# How far do streamlines lean in a downflow enclosure with side exhausts?

## Question

My minienvironment is 1 m high. Filtered air enters through the whole ceiling, straight down, at a uniform 0.4 m/s. The floor is solid. The air leaves through two exhaust slots, one in each side wall, and each slot runs from floor to ceiling. The side walls stand 0.6 m to the left and right of the midplane, and nothing varies along the depth of the enclosure.

I want the angle between the airflow and the vertical at any point, treating the air as inviscid. In particular, what is it 0.3 m from the midplane, at heights of 0.75, 0.5 and 0.25 m? I would like to see the formula derived in two ways that do not lean on each other, with a clear list of what each one assumes.

## Answer

Let $x$ be the horizontal distance from the midplane, positive to the right, and $y$ the height above the floor. The ceiling is at $y=H$, the side walls are at $x=\pm L$, and the ceiling speed is $U$. The velocity components are $u$ (to the right) and $v$ (upward). The stream function $\psi$ is defined by

$$u=\frac{\partial\psi}{\partial y},\qquad v=-\frac{\partial\psi}{\partial x},\qquad \psi(0,H)=0 .$$

The tilt $\theta$ is measured from the downward vertical and counts as positive when the flow leans to the right, so $\tan\theta=u/(-v)$. The result is

$$\boxed{\;\psi=Ux\sin\frac{\pi y}{2H},\qquad \tan\theta=\frac{\pi x}{2H}\cot\frac{\pi y}{2H}\;}$$

Both derivations use these premises:

- The flow is steady, planar and inviscid, with constant density $\rho$.
- Air crosses the ceiling at right angles: $u=0$ and $v=-U$ at $y=H$.
- No air crosses the floor: $v=0$ at $y=0$.
- Ceiling air supplies the whole space down to the floor, with no separate recirculating or stagnant layer beneath it.
- The slots accept the outflow profile that the solution delivers at $x=\pm L$.

The symbol $p$ stands for the pressure with the hydrostatic part removed, so gravity does not appear in the equations.

Each derivation needs one more premise, which says how the flow varies sideways. The first puts it on the velocity, the second on the pressure.

### Derivation 1: solve the Euler equations for the velocity field

**Extra premise: the horizontal velocity is proportional to $x$ at every height.** Write it as $u=x\,g(y)$.

*Step 1: continuity.* From $\partial u/\partial x+\partial v/\partial y=0$ we get $\partial v/\partial y=-g(y)$. Integrate upward from the floor, where $v=0$, and define

$$f(y)=\int_0^y g(s)\,ds .$$

Then

$$u=x f'(y),\qquad v=-f(y),\qquad \psi=x f(y).$$

The boundary conditions become

$$f(0)=0,\qquad f(H)=U,\qquad f'(H)=0 .$$

Since $-v=f$, the premise that ceiling air supplies the whole space means $f>0$ for $0<y\le H$. A zero of $f$ inside the enclosure would be a horizontal line that no descending air could cross.

*Step 2: momentum.* The two components of the Euler equation give

$$-\frac1\rho\frac{\partial p}{\partial x}=u\frac{\partial u}{\partial x}+v\frac{\partial u}{\partial y}=x\left(f'^2-ff''\right),$$

$$-\frac1\rho\frac{\partial p}{\partial y}=u\frac{\partial v}{\partial x}+v\frac{\partial v}{\partial y}=ff' .$$

The right side of the second line does not depend on $x$, so $\partial^2p/\partial x\,\partial y=0$. Differentiating the first line with respect to $y$ therefore gives zero, and

$$f'^2-ff''=C$$

with a constant $C$.

*Step 3: reduce to a linear equation.* Differentiate once more:

$$f'f''-ff'''=0 .$$

Divide by $-f^2$, which is allowed because $f>0$ above the floor:

$$\frac{d}{dy}\left(\frac{f''}{f}\right)=0\quad\Longrightarrow\quad f''=\lambda f$$

with a constant $\lambda$.

*Step 4: find the sign of $\lambda$.* Multiply by $f$ and integrate over the height. Integration by parts gives

$$\lambda\int_0^H f^2\,dy=\bigl[ff'\bigr]_0^H-\int_0^H f'^2\,dy=-\int_0^H f'^2\,dy .$$

The bracket vanishes because $f'(H)=0$ and $f(0)=0$. The last integral is positive because $f$ rises from $0$ to $U$. Hence $\lambda<0$, and we can write $\lambda=-k^2$ with $k>0$.

*Step 5: apply the boundary conditions.* The solution that vanishes at the floor is $f=A\sin ky$. The condition $f'(H)=0$ requires $\cos kH=0$, so $kH$ is an odd multiple of $\pi/2$. For $kH=3\pi/2$ or more, $f$ has a zero at $y=\pi/k<H$, which the supply premise excludes. This leaves

$$k=\frac{\pi}{2H},\qquad A=U,\qquad f=U\sin\frac{\pi y}{2H},$$

which gives the stated $\psi$.

*Step 6: form the tilt.*

$$\tan\theta=\frac{u}{-v}=\frac{x f'}{f}=\frac{\pi x}{2H}\cot\frac{\pi y}{2H}.$$

The constant from step 2 is $C=k^2U^2(\cos^2ky+\sin^2ky)=k^2U^2$. Integrating both momentum equations then gives the pressure, with $p_0$ its value at the middle of the floor:

$$p=p_0-\frac{\rho}{2}\left[\left(\frac{\pi U}{2H}\right)^2x^2+U^2\sin^2\frac{\pi y}{2H}\right].$$

### Derivation 2: follow air parcels from the ceiling

This route starts afresh. It solves no differential equation for a velocity profile. It follows individual parcels and then counts the area they occupy.

**Extra premise: the pressure has the form**

$$p=P(y)-\tfrac12\rho K^2x^2,\qquad K>0 .$$

The sideways force on a parcel is then proportional to its distance from the midplane and does not depend on its height. The constant $K$ and the function $P(y)$ are still unknown.

*Step 1: sideways motion.* Let a parcel enter at $x=x_0$, and let $t$ be the time since it entered, which I call its age. Newton's second law gives

$$\ddot X=-\frac1\rho\frac{\partial p}{\partial x}=K^2X,\qquad X(0)=x_0,\qquad \dot X(0)=0 .$$

The last condition is the normal entry. Therefore

$$X=x_0\cosh Kt .$$

*Step 2: count area.* During a time $dt$, a ceiling strip of width $dx_0$ admits an area $U\,dx_0\,dt$ of air per unit depth. Density is constant, so this air keeps its area. If $Y(x_0,t)$ is the parcel's height, the map from $(x_0,t)$ to $(X,Y)$ must therefore satisfy

$$\frac{\partial X}{\partial x_0}\frac{\partial Y}{\partial t}-\frac{\partial X}{\partial t}\frac{\partial Y}{\partial x_0}=-U .$$

The minus sign follows from the entry values $\partial X/\partial x_0=1$, $\partial X/\partial t=0$ and $\partial Y/\partial t=-U$.

Now describe the height by present position and age, $Y(x_0,t)=\eta(X,t)$. The chain rule gives

$$\frac{\partial Y}{\partial x_0}=\cosh Kt\,\frac{\partial\eta}{\partial X},\qquad
\frac{\partial Y}{\partial t}=\frac{\partial\eta}{\partial t}+Kx_0\sinh Kt\,\frac{\partial\eta}{\partial X}.$$

When these are inserted, the terms with $\partial\eta/\partial X$ cancel, leaving

$$\cosh Kt\,\frac{\partial\eta}{\partial t}=-U,\qquad \eta(X,0)=H .$$

The equation and its starting value are the same for every $X$. Parcels of equal age thus lie at equal height, and air that entered together descends as a flat sheet while it stretches sideways.

*Step 3: integrate the height.*

$$Y(t)=H-U\int_0^t\frac{ds}{\cosh Ks}
=H-\frac{U}{K}\left(\frac{\pi}{2}-2\arctan e^{-Kt}\right).$$

*Step 4: let the floor fix $K$.* A parcel on the midplane stays on it and can reach any age. As $t\to\infty$ its height tends to $H-\frac{\pi}{2}\frac{U}{K}$. A negative limit would mean that it passes through the floor. A positive limit would leave a layer that ceiling air never reaches. Both contradict the shared premises, so the limit is zero:

$$K=\frac{\pi U}{2H},\qquad Y=\frac{4H}{\pi}\arctan e^{-Kt}.$$

*Step 5: eliminate the age.* Set $\varphi=\pi Y/(2H)=2\arctan e^{-Kt}$. The double-angle formulas give

$$\sin\varphi=\frac{2e^{-Kt}}{1+e^{-2Kt}}=\frac1{\cosh Kt},\qquad
\cot\varphi=\frac{1-e^{-2Kt}}{2e^{-Kt}}=\sinh Kt .$$

Hence $x_0=X/\cosh Kt=X\sin\varphi$. At the ceiling, $v=-U$ and $\psi(0,H)=0$ give $\psi=Ux_0$. In steady flow $\psi$ keeps this value along the parcel's path, so

$$\psi=Ux\sin\frac{\pi y}{2H}.$$

*Step 6: form the tilt from the parcel's velocity.* With $\dot X=KX\tanh Kt$ and $\dot Y=-U/\cosh Kt$,

$$\tan\theta=\frac{\dot X}{-\dot Y}=\frac{KX}{U}\sinh Kt=\frac{\pi x}{2H}\cot\frac{\pi y}{2H}.$$

*Step 7: check the vertical force.* The vertical acceleration is

$$\ddot Y=UK\,\frac{\tanh Kt}{\cosh Kt}=UK\sin\varphi\cos\varphi .$$

It depends on height alone, so a function $P(y)$ can supply it. Integrating $P'(y)=-\rho\ddot Y$ gives $P=p_0-\tfrac12\rho U^2\sin^2(\pi y/2H)$. The assumed form of the pressure therefore satisfies both components of the equation of motion.

### Numbers for your enclosure

At $x=$ 0.3 m the two formulas give the tilt and the place where the air entered, $x_0=x\sin(\pi y/2H)$. The age follows from $\cosh Kt=1/\sin(\pi y/2H)$.

| Height (m) | Tilt (degrees) | Entry position $x_0$ (m) | Age (s) |
|---|---|---|---|
| 0.75 | 11.0 | 0.277 | 0.642 |
| 0.5 | 25.2 | 0.212 | 1.40 |
| 0.25 | 48.7 | 0.115 | 2.57 |

If you want the tilt to stay within 15° of vertical on either side, solve the tilt formula for $x$:

$$|x|\le\frac{2H}{\pi}\tan\theta_{\max}\tan\frac{\pi y}{2H}.$$

At the three heights this allows distances of 0.412, 0.171 and 0.0707 m from the midplane. The permitted band narrows toward the floor because $\tan(\pi y/2H)$ falls with decreasing height.

The distance $x$ from the midplane runs out to the side wall at 0.6 m in the plot of the tilt, with the ceiling height held at 1 m and one curve for each of the three heights. The tilt grows with distance at every height, and it is largest at the lowest one. Each curve crosses the 15° line at the permitted distance for its height.

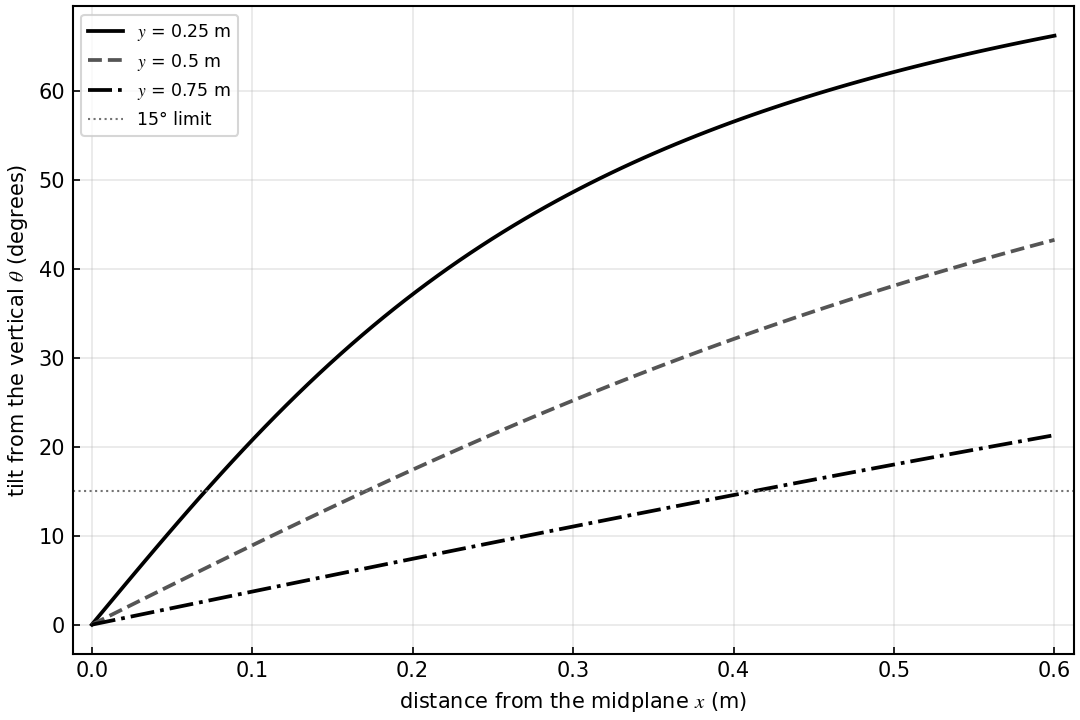

The speed $U$ cancels from the tilt. Within these premises, a faster fan shortens the age of the air in proportion to $1/U$ but leaves every streamline where it was.

The solution also says what the slots must accept. At the right-hand slot,

$$u(L,y)=\frac{\pi UL}{2H}\cos\frac{\pi y}{2H}.$$

The outflow is fastest at the floor, at 0.377 m/s, and falls to zero at the ceiling. Its average over the slot height is $UL/H$, or 0.240 m/s. Multiplied by $H$, this average returns $UL$, the flow per unit depth that enters through half the ceiling.

### What each route assumes

The five premises listed at the start are common to both. The differences are these:

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Extra premise | $u$ is proportional to $x$ at every height | $p=P(y)-\tfrac12\rho K^2x^2$ with $K>0$ |
| What is solved | Euler equations for a profile $f(y)$ | Newton's law for a parcel, then an area count |
| Use of normal entry | $f'(H)=0$ | $\dot X(0)=0$ |
| Use of full supply from the ceiling | $f>0$ above the floor, which selects $kH=\pi/2$ | the oldest air reaches the floor, which fixes $K$ |
| What comes out | the pressure form | $u$ proportional to $x$ |

The last row shows how the extra premises are related. Derivation 1 begins with the velocity form and ends with the pressure that derivation 2 assumes. Derivation 2 begins with the pressure form and finds $u=KX\tanh Kt$, where $t$ depends on height alone, so $u$ is proportional to $x$. Given the shared premises, each extra premise implies the other.

Neither route assumes that the flow is irrotational. The vorticity of the solution is

$$\frac{\partial v}{\partial x}-\frac{\partial u}{\partial y}=\left(\frac{\pi}{2H}\right)^2Ux\sin\frac{\pi y}{2H}=\left(\frac{\pi}{2H}\right)^2\psi ,$$

which is nonzero away from the midplane and the floor. If you replaced normal entry by zero vorticity and kept $u$ proportional to $x$, you would have $f''=0$ and $\psi=Uxy/H$. That flow has $u=Ux/H$ at the ceiling, so its air enters at a slant. The condition that air enters straight down is what turns the straight-line profile $y/H$ into $\sin(\pi y/2H)$.